# Raman and fluorescence partition under Markovian pure dephasing

A weak monochromatic laser drives a transition $g\to e$, and the light emitted on a second transition $e\to f$ is analysed in frequency. The comments below show that this light consists of a sharp Raman line, which moves with the laser, and a Lorentzian fluorescence line, which stays at the molecular frequency. Their areas stand in the ratio fluorescence/Raman $=2T_1/T_2^*$ at each detuning, where $T_1$ is the lifetime of $e$ and $T_2^*$ its pure dephasing time.

## 1. At "three-level system": the premises

The levels are nondegenerate, with $E_g<E_f<E_e$ and $\omega_{ab}=(E_a-E_b)/\hbar$. The laser has angular frequency $\omega_L$. The detuning and the Raman frequency are defined by

$$\Delta=\omega_L-\omega_{eg},\qquad \omega_R=\omega_L-\omega_{fg}=\omega_{ef}+\Delta .$$

**(i) Drive.** The laser couples $g$ and $e$ through the matrix element $\hbar\Omega\cos\omega_Lt$, with $\Omega$ real and positive, and does not couple to $f$. The detuning is fixed. The rotating-wave approximation is made, with $\Omega,|\Delta|\ll\omega_L$.

**(ii) Population decay.** Level $e$ empties without memory at the total rate $\Gamma=1/T_1$. Parts $\Gamma_g$ and $\Gamma_f$ of this rate lead to $g$ and $f$, and the remainder leads to other levels, from which nothing returns. The radiative part of $\Gamma_f$ is $A_f$. Levels $g$ and $f$ do not decay.

**(iii) Pure dephasing.** Elastic collisions arrive independently at the mean rate $k_c$. Each multiplies the amplitude of $e$ by a random phase factor $e^{-i\varphi}$ and leaves the amplitudes of $g$ and $f$ unchanged. The collisions are treated as instantaneous: their duration $\tau_c$ is short compared with $1/k_c$, with $1/|\Delta|$, and with $1/|\omega-\omega_{ef}|$ at the emission frequencies $\omega$ considered. This is the Markov premise.

**(iv) Weak field.** The molecule starts in $g$, and each quantity is kept to its lowest nonvanishing order in $\Omega$. Comments 4 and 10 turn this into inequalities.

**(v) Detection.** The $e\to f$ emission is collected over all directions, is spectrally separate from other transitions and is not reabsorbed. The coupling to the radiation modes is constant across it.

## 2. At "$1/T_2=1/2T_1+1/T_2^*$": which coherences are damped

A collision multiplies the density-matrix elements $\rho_{eg}$ and $\rho_{ef}$ by $e^{-i\varphi}$. It leaves $\rho_{fg}$ unchanged, and also the populations, since in $\rho_{ee}$ the phase factor meets its conjugate. In a time $dt$ a collision occurs with probability $k_c\,dt$, independently of the past. Averaging over its occurrence and over $\varphi$ gives

$$\dot\rho_{eg}\big|_{\rm coll}=k_c\langle e^{-i\varphi}-1\rangle\rho_{eg}=-\big[k_c\langle1-\cos\varphi\rangle+ik_c\langle\sin\varphi\rangle\big]\rho_{eg},$$

and the same equation for $\rho_{ef}$. The imaginary part of the bracket shifts $E_e$ by $\hbar k_c\langle\sin\varphi\rangle$; from here on this shift is included in $E_e$. The real part defines the pure dephasing rate,

$$\gamma_\varphi\equiv\frac1{T_2^*}=k_c\langle1-\cos\varphi\rangle .$$

Population decay at the rate $\Gamma$ damps the amplitude of $e$ at the rate $\Gamma/2$. Both optical coherences therefore decay at the rate

$$\gamma\equiv\frac1{T_2}=\frac1{2T_1}+\frac1{T_2^*}, \tag{1}$$

while the coherence between $f$ and $g$ is undamped. In this convention $1/T_2^*$ is a decay rate of a coherence, and so a contribution to a half width in angular frequency.

## 3. At "the Bloch equations": frame and signs

Let $P=|e\rangle\langle e|$. Pass to a rotating frame by $\rho=U^\dagger\rho_{\rm lab}U$, with

$$U=\exp\big[-i\big(\omega_LP+\omega_{fg}|f\rangle\langle f|\big)t\big]$$

and $E_g$ as the zero of energy. Dropping the terms that oscillate at $2\omega_L$, as premise (i) prescribes, leaves

$$H=-\hbar\Delta\,P+\frac{\hbar\Omega}{2}\big(|e\rangle\langle g|+|g\rangle\langle e|\big).$$

Premises (ii) and (iii) add the damping terms, which have the same form in both frames:

$$\dot\rho=\mathcal L\rho=-\frac i\hbar[H,\rho]-\frac\Gamma2\{P,\rho\}+\rho_{ee}\big(\Gamma_g|g\rangle\langle g|+\Gamma_f|f\rangle\langle f|\big)+2\gamma_\varphi\Big(P\rho P-\tfrac12\{P,\rho\}\Big). \tag{2}$$

Braces denote the anticommutator. The last term multiplies each coherence that involves $e$ by $-\gamma_\varphi$ and gives zero for the other elements, as comment 2 requires. The $eg$ and $ee$ elements of (2) are

$$\dot\rho_{eg}=(i\Delta-\gamma)\rho_{eg}-\frac{i\Omega}2(\rho_{gg}-\rho_{ee}),\qquad \dot\rho_{ee}=-\Gamma\rho_{ee}-\Omega\,\mathrm{Im}\,\rho_{eg}. \tag{3}$$

## 4. At "steady state": a plateau in time

The coherence $\rho_{eg}$ is of first order in $\Omega$ and $\rho_{ee}$ is of second order. By premise (iv) we may therefore put $\rho_{gg}-\rho_{ee}=1$ in the first of equations (3). Setting its left side to zero gives

$$\rho_{eg}=\frac{-i\Omega/2}{\gamma-i\Delta},\qquad \mathrm{Im}\,\rho_{eg}=-\frac\Omega2\,\frac{\gamma}{\Delta^2+\gamma^2}.$$

The second equation then balances the decay $\Gamma\rho_{ee}$ against the excitation rate $W=-\Omega\,\mathrm{Im}\,\rho_{eg}$. With the abbreviation $R$ for the squared coherence,

$$R\equiv|\rho_{eg}|^2=\frac{\Omega^2/4}{\Delta^2+\gamma^2},\qquad W=2\gamma R,\qquad \rho_{ee}=\frac W\Gamma=\frac{2\gamma}{\Gamma}R. \tag{4}$$

These values describe a plateau, because molecules that reach $f$ or the other levels stay there. The switch-on transients decay at the rates $\gamma$ and $\Gamma$, and (1) gives $\gamma\ge\Gamma/2$, so they have died away for $t\gg T_1$. The ground level loses population at a rate of at most $W$, so it is still full for $t\ll1/W$. The window $T_1\ll t\ll1/W$ exists if

$$WT_1=\rho_{ee}\ll1. \tag{5}$$

All times $t$ below lie in this window.

## 5. At "the emission spectrum": why a population is not enough

The population fixes the total photon rate $A_f\rho_{ee}$, but it carries no information on the distribution over frequency. That information is in the correlation function of the radiated field. The positive-frequency part of the field emitted on $e\to f$ is proportional to the lowering operator $\sigma=|f\rangle\langle e|$. Define, with laboratory-frame Heisenberg operators,

$$C(\tau)=\langle\sigma^\dagger(t+\tau)\,\sigma(t)\rangle .$$

On the plateau $C$ does not depend on $t$, so $C(-\tau)=C(\tau)^*$. The Wiener–Khinchin theorem for a stationary field, with premise (v), gives the photon rate per molecule and per unit angular frequency:

$$S(\omega)=\frac{A_f}{2\pi}\int_{-\infty}^{\infty}e^{-i\omega\tau}C(\tau)\,d\tau=\frac{A_f}{\pi}\,\mathrm{Re}\int_0^\infty e^{-i\omega\tau}C(\tau)\,d\tau. \tag{6}$$

The prefactor follows from the total rate. Integration over $\omega$ produces $2\pi\delta(\tau)$, and $\sigma^\dagger\sigma=P$, so that

$$\int S(\omega)\,d\omega=A_fC(0)=A_f\rho_{ee}. \tag{7}$$

## 6. At "by the regression theorem": the two elements that matter

For memoryless damping, as in premises (ii) and (iii), the quantum regression theorem states that a two-time average evolves with the same generator $\mathcal L$ as the density matrix. Since $U^\dagger\sigma U=e^{-i\omega_Rt}\sigma$, it gives for $\tau\ge0$

$$C(\tau)=e^{i\omega_R\tau}\,\mathrm{Tr}\big[\sigma^\dagger X(\tau)\big]=e^{i\omega_R\tau}X_{fe}(\tau),\qquad X(\tau)=e^{\mathcal L\tau}(\sigma\rho).$$

Multiplication by $\sigma$ moves row $e$ of $\rho$ into row $f$ and leaves zeros in the other rows. The initial values are thus

$$X_{fe}(0)=\rho_{ee},\qquad X_{fg}(0)=\rho_{eg}.$$

The $fe$ and $fg$ elements of (2), applied to $X$, form a closed pair:

$$\frac{dX_{fe}}{d\tau}=-(\gamma+i\Delta)X_{fe}+\frac{i\Omega}2X_{fg},\qquad \frac{dX_{fg}}{d\tau}=\frac{i\Omega}2X_{fe}. \tag{8}$$

The drive must be kept in the first equation even for a weak field. The element $X_{fg}$ is of order $\Omega$, so $\Omega X_{fg}$ is of order $\Omega^2$, the same order as $X_{fe}$. In the second equation the right side is of order $\Omega^3$, and it changes $X_{fe}$ at order $\Omega^4$. Premise (iv) therefore makes $X_{fg}$ a constant, equal to $\rho_{eg}$.

The density-matrix elements $\rho_{fe}$ and $\rho_{fg}$ obey the same homogeneous pair (8) and start from zero, so they remain zero. The molecule has no mean dipole at the Raman frequency. The sharp line found next arises from the undamped element $X_{fg}$ of the correlation function.

## 7. At "a sharp line and a Lorentzian": solving and transforming

With $X_{fg}$ constant, the first of equations (8) has the constant particular solution

$$\frac{(i\Omega/2)\,\rho_{eg}}{\gamma+i\Delta}=\frac{\Omega^2/4}{(\gamma+i\Delta)(\gamma-i\Delta)}=R .$$

It is real because the damping rate of the $fe$ element equals that of the $eg$ element, which makes the two factors in the denominator complex conjugates. Adding the homogeneous solution and fitting the initial value gives

$$X_{fe}(\tau)=R+F\,e^{-(\gamma+i\Delta)\tau},\qquad F\equiv\rho_{ee}-R .$$

Restore the factor $e^{i\omega_R\tau}$ and use $\omega_R-\Delta=\omega_{ef}$:

$$C(\tau)=R\,e^{i\omega_R\tau}+F\,e^{i\omega_{ef}\tau-\gamma\tau}.$$

Each term is transformed with the integral

$$\frac1\pi\,\mathrm{Re}\int_0^\infty e^{-(w+ix)\tau}d\tau=\frac{w/\pi}{x^2+w^2},\qquad w>0 .$$

This Lorentzian in $x$ has half width $w$ and unit area, and it tends to the Dirac function $\delta(x)$ as $w\to0$. Equation (6) becomes

$$\boxed{S(\omega)=A_f\left[R\,\delta(\omega-\omega_L+\omega_{fg})+F\,\frac{\gamma/\pi}{(\omega-\omega_{ef})^2+\gamma^2}\right]} \tag{9}$$

The first term is the **Raman line**. It lies at the fixed shift $\omega_{fg}$ below the laser, and its weight is proportional to $1/(\Delta^2+1/T_2^2)$. Dephasing thus broadens its excitation profile, the weight as a function of $\omega_L$, without broadening the emitted line. The second term is the **fluorescence**, centred at $\omega_{ef}$ with half width $1/T_2$, whatever the laser frequency. At $\Delta=0$ the two centres coincide, and the terms remain distinct through their widths.

## 8. At "the ratio is $2T_1/T_2^*$": the subtraction

The areas of the two lines are $A_fR$ and $A_fF$, and they add up to the total rate (7). From (4) and (1),

$$F=\Big(\frac{2\gamma}\Gamma-1\Big)R=\frac{2\gamma-\Gamma}{\Gamma}R=\frac{2\gamma_\varphi}{\Gamma}R .$$

The lifetime contribution to $2\gamma$ cancels against $\Gamma$, and the pure dephasing is what remains. Define the Raman yield $Y$ as the fraction of the $e\to f$ photons that lie in the sharp line. Then

$$\boxed{\frac FR=\frac{2T_1}{T_2^*},\qquad Y=\frac{R}{R+F}=\frac1{1+2T_1/T_2^*}=\frac{T_2}{2T_1}} \tag{10}$$

Four consequences follow.

- Without pure dephasing, $T_2=2T_1$ and $F=0$. All the emission is then in the sharp line, even on resonance.
- Detuning the laser weakens both lines by the same factor $1/(\Delta^2+\gamma^2)$. Within premise (iii), it cannot remove the fluorescence relative to the Raman line.
- In an ensemble with common $T_1$ and $T_2^*$ and a spread of fixed detunings, such as Doppler shifts at constant velocities, $F=(2T_1/T_2^*)R$ holds for each member. It therefore holds for the summed areas.
- The number of Raman photons per excitation is a different quantity from $Y$. It is $A_fR/W=A_fT_2/2$, the product of $Y$ and the branching fraction $A_fT_1$.

## 9. At "independent of detuning": a balance equation

The cancellation of $\Delta$ can be seen without solving for the spectrum. With $\rho_{gg}-\rho_{ee}=1$, the first of equations (3) gives

$$\frac{d}{dt}|\rho_{eg}|^2=2\,\mathrm{Re}\big(\rho_{eg}^*\dot\rho_{eg}\big)=-2\gamma|\rho_{eg}|^2-\Omega\,\mathrm{Im}\,\rho_{eg}.$$

The detuning has dropped out, since it turns the phase of $\rho_{eg}$ without changing its modulus. The driving term is the same as in the equation for $\rho_{ee}$. Subtracting the two equations removes it, and the difference $N=\rho_{ee}-|\rho_{eg}|^2$ obeys

$$\dot N=-\Gamma N+2\gamma_\varphi|\rho_{eg}|^2. \tag{11}$$

On the plateau $N=F$ and $|\rho_{eg}|^2=R$. The laser feeds the coherent part $R$ of the population. Dephasing feeds the incoherent part $F$ at the rate $2\gamma_\varphi R$, and decay empties it at the rate $\Gamma F$. Neither rate constant contains $\Delta$, and equating the two rates reproduces (10).

The factor 2 can be traced to a single collision. An amplitude $c$ becomes $ce^{-i\varphi}=c+c\,(e^{-i\varphi}-1)$, the old amplitude plus an extra piece of squared modulus $2(1-\cos\varphi)|c|^2$. With $|c|^2=R$ and collisions at the rate $k_c$, these pieces accumulate at the rate $2k_c\langle1-\cos\varphi\rangle R=2\gamma_\varphi R$, which is the source term of (11).

## 10. At "$\delta$ function": how sharp the line is

The constancy of $X_{fg}$ can be checked against the full pair (8). Solutions proportional to $e^{\lambda\tau}$ require

$$\lambda(\lambda+\gamma+i\Delta)+\frac{\Omega^2}4=0 .$$

Condition (5) implies $R\ll1$, because $R\le\rho_{ee}$, and hence $\Omega^2\ll\Delta^2+\gamma^2$. The root that vanishes with $\Omega$ is then, to order $\Omega^2$,

$$\lambda=-\frac{\Omega^2/4}{\gamma+i\Delta}=-\gamma R+iR\Delta .$$

The term treated as constant thus decays at the rate $\gamma R=W/2$ and is shifted in frequency by $R\Delta$. The $\delta$ function in (9) stands for a line observed with a resolution coarser than $|\lambda|=R\sqrt{\Delta^2+\gamma^2}$. Such a resolution can still resolve the fluorescence profile if

$$R\sqrt{\Delta^2+\gamma^2}\ll\gamma. \tag{12}$$

Inequalities (5) and (12) are the quantitative content of premise (iv).

## 11. At "the same $T_2$": which premise the cancellation needs

Keep the rate $\gamma$ for the $eg$ coherence, but let the $fe$ coherence decay at a rate $\gamma'$ and the $fg$ coherence at a rate $\epsilon$. Equations (4) are unchanged. Now $X_{fg}=\rho_{eg}e^{-\epsilon\tau}$, and the first of equations (8), with $\gamma'$ in place of $\gamma$, has the solution

$$X_{fe}=a\,e^{-\epsilon\tau}+(\rho_{ee}-a)\,e^{-(\gamma'+i\Delta)\tau},\qquad a=\frac{\Omega^2/4}{(\gamma-i\Delta)(b+i\Delta)},$$

where $b=\gamma'-\epsilon$ is taken to be positive. With $x=\omega-\omega_R$, the first term contributes to $S/A_f$ the profile

$$\frac1\pi\,\mathrm{Re}\,\frac{a}{\epsilon+ix}=\frac1\pi\,\frac{\epsilon\,\mathrm{Re}\,a+x\,\mathrm{Im}\,a}{x^2+\epsilon^2}.$$

The part odd in $x$ has no area when integrated symmetrically about the line centre, so the area is $\mathrm{Re}\,a$. Dividing by $\rho_{ee}$ gives the share of the Raman term:

$$\frac{\mathrm{Re}\,a}{\rho_{ee}}=\frac{T_2}{2T_1}\,\frac{\Delta^2+\gamma b}{\Delta^2+b^2}. \tag{13}$$

This is independent of detuning when $b=\gamma$, that is, when $\gamma'=\gamma+\epsilon$. Premises (ii) and (iii) meet the condition with $\epsilon=0$. A finite lifetime of $f$ meets it too, because it adds half the decay rate of $f$ to both $\gamma'$ and $\epsilon$. The two lines are then Lorentzians of half widths $\epsilon$ and $\gamma+\epsilon$, with the areas (10). For $b\ne\gamma$ the share differs from $T_2/2T_1$ by the factor $\gamma/b$ on resonance and approaches $T_2/2T_1$ at large detuning.

## 12. At "increasing pressure": a model iodine line

Consider a model of a single line of the I₂ B–X system in a nitrogen buffer gas. Here $e$ is one rovibrational level of the B state, and $g$ and $f$ are two levels of the X state. The assumed parameters are a collision-free lifetime $\tau_0$ = 1000 ns, a cross section $\sigma_\varphi$ = 1 nm² for elastic collisions that randomise the phase (so that $\gamma_\varphi=k_c$), a cross section $\sigma_q$ = 0.1 nm² for collisions that remove the molecule from $e$, and a collision duration $\tau_c$ = 1 ps. The results below belong to this model and are not measured properties of iodine. Collisions leave $g$ and $f$ untouched, Doppler shifts are left out, and emission from levels other than $e$ is not counted.

Take the temperature $T$ = 300 K and molecular masses of 254 amu and 28 amu, with reduced mass $\mu$. The Maxwell distribution gives the mean relative speed $\bar v=\sqrt{8k_BT/\pi\mu}$ = 502 m/s. For an ideal buffer gas at pressure $p$ and speed-independent cross sections,

$$\frac1{T_1}=\frac1{\tau_0}+a_qp,\qquad \frac1{T_2^*}=a_\varphi p,\qquad a_{q}=\frac{\sigma_{q}\bar v}{k_BT},\qquad a_{\varphi}=\frac{\sigma_{\varphi}\bar v}{k_BT}.$$

The coefficients are $a_q$ = 1.21 × 10⁴ s⁻¹ Pa⁻¹ and $a_\varphi$ = 1.21 × 10⁵ s⁻¹ Pa⁻¹. Equation (10) becomes

$$\frac FR=\frac{2a_\varphi p}{1/\tau_0+a_qp}. \tag{14}$$

| $p$ (Pa) | $T_1$ (ns) | $T_2$ (ns) | $F/R$ | $Y$ |
|---|---|---|---|---|
| 0 | 1000 | 2000 | 0 | 1 |
| 1 | 988 | 1590 | 0.239 | 0.807 |
| 10 | 892 | 564 | 2.16 | 0.316 |
| 100 | 452 | 75.6 | 11.0 | 0.0836 |
| 1000 | 76.2 | 7.83 | 18.5 | 0.0513 |

The two areas are equal at $p=1/[\tau_0(2a_\varphi-a_q)]$ = 4.34 Pa. At higher pressure the collisions also come to control $T_1$, and the ratio (14) levels off towards $2\sigma_\varphi/\sigma_q$ = 20. The Raman yield correspondingly falls towards $\sigma_q/(\sigma_q+2\sigma_\varphi)$ = 0.0476.

To check the premises, set the detuning to $\Delta/2\pi$ = 2 GHz and the drive to $\Omega/2\pi$ = 1 MHz. The Markov parameters are small: $\Delta\tau_c$ = 0.013, and the total collision rate times $\tau_c$ is 1.3 × 10⁻⁴ at the highest tabulated pressure. Condition (5) is met, since $\rho_{ee}\le(\Omega^2/4\Delta^2)(1+2\sigma_\varphi/\sigma_q)$ = 1.3 × 10⁻⁶. Condition (12) is met, since its left side divided by its right side is at most $\Omega^2\tau_0/2\Delta$ = 0.0016.

At 1000 Pa the fluorescence half width is $\gamma/2\pi$ = 20.3 MHz, far below the separation $\Delta/2\pi$ of the two lines. Because $\gamma\ll\Delta$, the Raman weight (4) is still 0.9999 times its value at zero pressure, while the total $e\to f$ emission has grown by the factor 19.5. At this detuning the Raman yield of the model falls from 1 to 0.0513 because collisions add fluorescence beside a Raman line of almost unchanged strength.

The Raman area stays flat as the pressure rises, while the fluorescence area grows at first in proportion to $p$, overtakes it at 4.34 Pa and levels off near $2\sigma_\varphi/\sigma_q$ = 20 times the Raman area once collisions control $T_1$. The figure shows both areas and their sum for the model at $\Delta/2\pi$ = 2 GHz and $T$ = 300 K, each divided by the Raman area at zero pressure.

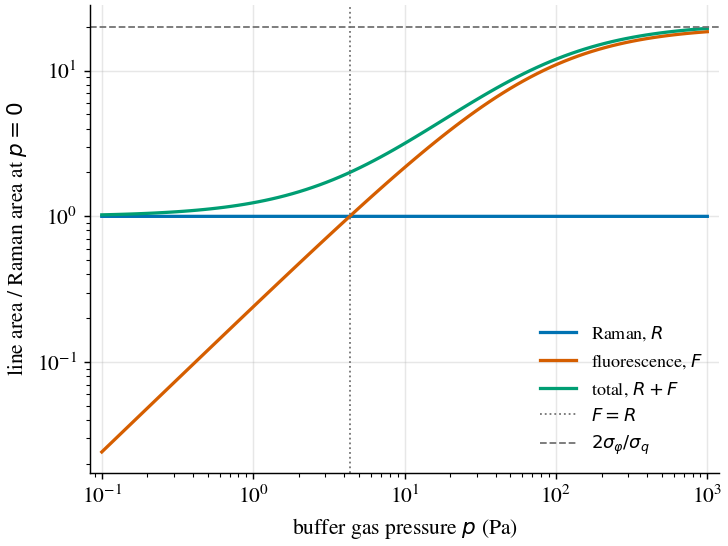

